# Fluorine driven into SiO₂: inventory, limits and scaling

**Problem.** In each cycle of an atomic layer etch, ions drive $q$ fluorine atoms per area from a fluorocarbon layer into SiO₂. An atom comes to rest at a random depth $R\ge 0$, measured from the oxide surface at that moment. The removal step then lowers the surface by $h$. An atom is freed when the surface reaches it, and until then it neither moves nor leaves. The distribution of $R$ is the same in every cycle and does not depend on the fluorine already present. Find the mean steady inventory $N$ per area, counted after implantation and before removal, and study its limits.

**Notation.** $S(x)=P(R>x)$ is the probability of a depth beyond $x$, $\langle R\rangle=\int_0^\infty S\,dx$ is the mean depth, and $\lceil x\rceil$ is the smallest integer not below $x$.

## (a) Inventory and bounds [4 marks]

Atoms driven in $j$ cycles ago have seen the surface recede by $jh$. The fraction still buried is $S(jh)$. Summing over all earlier cycles gives

$$\frac{N}{q}=\sum_{j=0}^{\infty}S(jh)=\left\langle \#\{j\ge 0: jh<R\}\right\rangle=\left\langle\left\lceil \frac{R}{h}\right\rceil\right\rangle .$$

Since $x\le\lceil x\rceil<x+1$, every depth distribution with finite mean obeys

$$\frac{q\langle R\rangle}{h}\;\le\; N\;<\;q\left(\frac{\langle R\rangle}{h}+1\right).$$

The lower end is attained when all depths are multiples of $h$. The upper end is approached by a single depth $R=kh+\varepsilon$ with integer $k\ge0$ and $0<\varepsilon<h$: then $N=(k+1)q$, which lies $q\varepsilon/h$ below the bound.

A finite mean is needed. Because $S$ does not increase, the inventory after $n$ cycles from a clean start satisfies

$$N_n=q\sum_{j=0}^{n-1}S(jh)\ge \frac{q}{h}\int_0^{nh}S\,dx .$$

If $\langle R\rangle$ is infinite, the right side grows without bound and there is no finite steady inventory.

## (b) Dimensional analysis [2 marks]

Let the depth distribution have a fixed shape and one length scale $\lambda$. The quantities $N$ and $q$ have dimension length$^{-2}$, while $h$ and $\lambda$ are lengths. The independent groups are $N/q$, $h/\lambda$ and $q\lambda^2$. The atoms do not influence one another, so contributions add and $N$ is proportional to $q$. This removes $q\lambda^2$:

$$\frac{N}{q}=F(s),\qquad s=\frac{h}{\lambda}.$$

The dose therefore has no crossover: $N$ is linear in $q$ for small and large $q$ alike, with zero correction under the stated premises. Changing $h$ and $\lambda$ by the same factor leaves $N$ unchanged.

## (c) Small recession or deep implantation [4 marks]

Multiplying the bounds of (a) by $h/(q\langle R\rangle)$, for $\langle R\rangle>0$, gives

$$1\le\frac{Nh}{q\langle R\rangle}<1+\frac{h}{\langle R\rangle}.$$

Hence $N\to q\langle R\rangle/h$ in the ratio sense as $h/\langle R\rangle\to0$, whatever the shape of the distribution.

The next terms need smoothness. Let $R$ have a density $f=-S'$ that is twice continuously differentiable on $[0,\infty)$, with $f$ and $f'$ vanishing at infinity and $f''$ absolutely integrable. The Euler–Maclaurin formula then gives, at fixed $f$,

$$\frac{N}{q}=\frac{\langle R\rangle}{h}+\frac12+\frac{h f(0)}{12}+O(h^2).$$

The term $\tfrac12$ comes from $S(0)=1$, and the next from $S'(0)=-f(0)$. For a single depth $d$ the smoothness premise fails: the offset $\lceil d/h\rceil-d/h$ runs repeatedly through $[0,1)$ as $h\to0$ and has no limit.

**Exponential depth model.** Take $S(x)=e^{-x/\lambda}$, so that $\langle R\rangle=\lambda$ and $f(0)=1/\lambda$. The geometric series gives

$$\frac{N}{q}=\frac{1}{1-e^{-s}}=\frac1s+\frac12+\frac{s}{12}+O(s^3).$$

**Model with a buried maximum.** Take $f(x)=x\,e^{-x/\ell}/\ell^2$, so that $\langle R\rangle=2\ell$ and $f(0)=0$. With $t=h/\ell$ and $S(jh)=(1+jt)e^{-jt}$,

$$\frac{N}{q}=\frac{1}{1-e^{-t}}+\frac{t\,e^{-t}}{(1-e^{-t})^2}.$$

The second fraction is $-t$ times the derivative of the first. Inserting $1/(1-e^{-t})=1/t+1/2+t/12-t^3/720+\dots$ yields

$$\frac{N}{q}=\frac2t+\frac12+\frac{t^3}{360}+O(t^5).$$

The linear correction vanishes, as $f(0)=0$ requires.

## (d) Large recession or shallow implantation [3 marks]

Separate the newest atoms from the older ones:

$$\frac Nq=P(R>0)+\sum_{j=1}^\infty S(jh),\qquad 0\le\sum_{j=1}^\infty S(jh)\le\frac{\langle R\rangle}{h}.$$

The upper bound follows from $hS(jh)\le\int_{(j-1)h}^{jh}S\,dx$. If $P(R>0)=1$, then $N\to q$ as $\langle R\rangle/h\to0$. If, in addition, no atom lies deeper than $h$, the sum is zero and $N=q$.

In the exponential model the leading correction is exponentially small in $s$:

$$\frac Nq=1+e^{-s}+\frac{e^{-2s}}{1-e^{-s}} .$$

The residue after the removal step lacks the $j=0$ term:

$$\frac{N_-}{q}=\frac{1}{e^{s}-1}\;\longrightarrow\;
\begin{cases}\dfrac1s-\dfrac12+\dfrac{s}{12}, & s\to0,\\ e^{-s}+e^{-2s}, & s\to\infty.\end{cases}$$

Thus a large recession leaves the inventory before removal near $q$, while the residue after removal tends to zero.

## (e) Crossovers [3 marks]

The leading laws $\langle R\rangle/h$ and $1$ meet at $h=\langle R\rangle$. Two further criteria apply to the exponential model.

**Sensitivity.** The local exponent of $N$ in $h$ is

$$\frac{d\ln N}{d\ln h}=-\frac{s}{e^s-1}.$$

It runs from $-1$ at small $s$ to $0$ at large $s$; the exponent in $\lambda$ has the opposite sign. Since $(e^s-1)/s=1+s/2+s^2/6+\dots$ increases, the halfway value $-\tfrac12$ occurs once, at $s=$ 1.26.

**Accuracy.** Compare the two-term forms $1/s+1/2$ and $1+e^{-s}$. They fall below $N/q$ by

$$E_<=\frac12\coth\frac s2-\frac1s,\qquad E_>=\frac{e^{-2s}}{1-e^{-s}}.$$

$E_<$ increases from $0$ to $\tfrac12$, because $dE_</ds=1/s^2-1/(4\sinh^2(s/2))>0$. $E_>$ decreases from infinity to $0$. They are equal once, at $s=$ 1.29. Below this value the small-recession form is closer, and above it the large-recession form is closer.

The accuracy comparison of the two-term forms is plotted as $N/q$ against $s$ for the exponential model, where no other parameter enters. Both forms lie below the full result and cross at $s=$ 1.29, marked by the vertical line. To the left of it $1/s+1/2$ follows the full curve more closely, to the right $1+e^{-s}$ does.

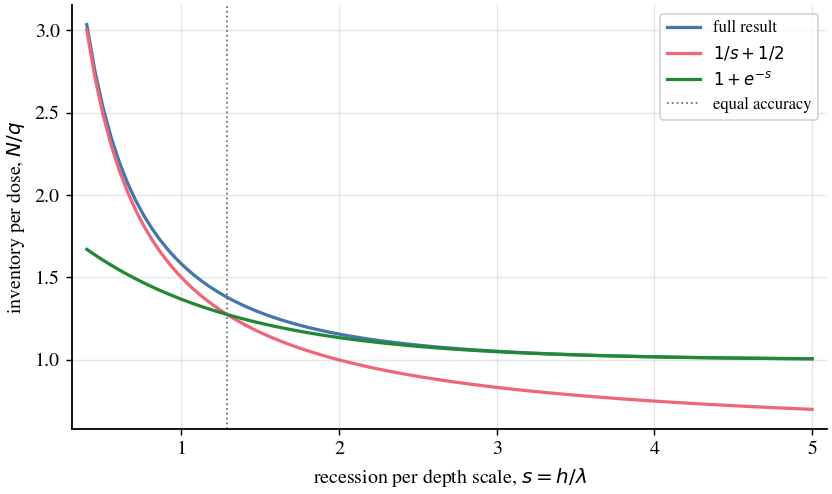

## (f) Number of cycles [2 marks]

From a clean start, the exponential model gives after the $n$th implantation

$$\frac{N_n}{q}=\frac{1-e^{-ns}}{1-e^{-s}}.$$

For early cycles, use $1-u\le e^{-u}\le1-u+u^2/2$ with $u=js$ and sum over $j$:

$$\frac{N_n}{q}=n-\frac{s\,n(n-1)}2+\delta_n,\qquad 0\le\delta_n\le\frac{s^2 n(n-1)(2n-1)}{12}.$$

This is the regime $ns\ll1$. For $ns\gg1$ the relative deficit from the steady inventory is $e^{-ns}$. The early law $nq$ meets the steady value at $n_\times=1/(1-e^{-s})$, which tends to $\lambda/h+1/2$ for small $s$.

## (g) Numbers for the fluorine model [2 marks]

Take the exponential model with an assumed dose $q=$ 10¹⁴ cm⁻² per cycle and an assumed mean depth $\lambda=$ 1.2 nm. The prescribed recession is $h=$ 0.4 nm per cycle, so $s=$ 0.333.

- The bounds are 3.00 × 10¹⁴ cm⁻² and 4.00 × 10¹⁴ cm⁻².
- The inventory after implantation is $N=$ 3.53 × 10¹⁴ cm⁻².
- The residue after removal is $N_-=$ 2.53 × 10¹⁴ cm⁻².
- The early and steady laws meet at $n_\times=$ 3.53. The deficit first falls below 1 % at cycle 14.
- The leading laws meet at $h=$ 1.2 nm, the exponent is halfway at $h=$ 1.51 nm, and the two-term forms exchange accuracy at $h=$ 1.55 nm.

Varying the recession at fixed $q$ and $\lambda$ gives:

| $h$ (nm) | $s$ | $N/q$ | $1/s+1/2$ | $1+e^{-s}$ |
|---:|---:|---:|---:|---:|
| 0.1 | 0.0833 | 12.51 | 12.50 | 1.920 |
| 0.4 | 0.333 | 3.528 | 3.500 | 1.717 |
| 1.2 | 1 | 1.582 | 1.500 | 1.368 |
| 4.8 | 4 | 1.019 | 0.7500 | 1.018 |

To test the effect of shape, keep $\langle R\rangle=$ 1.2 nm and $h=$ 0.4 nm but use the model with a buried maximum, so $\ell=\lambda/2$. Then $N/q=$ 3.501, compared with 3.528 for the exponential model. Both values satisfy the same bounds; their difference comes from the corrections beyond $\langle R\rangle/h+1/2$.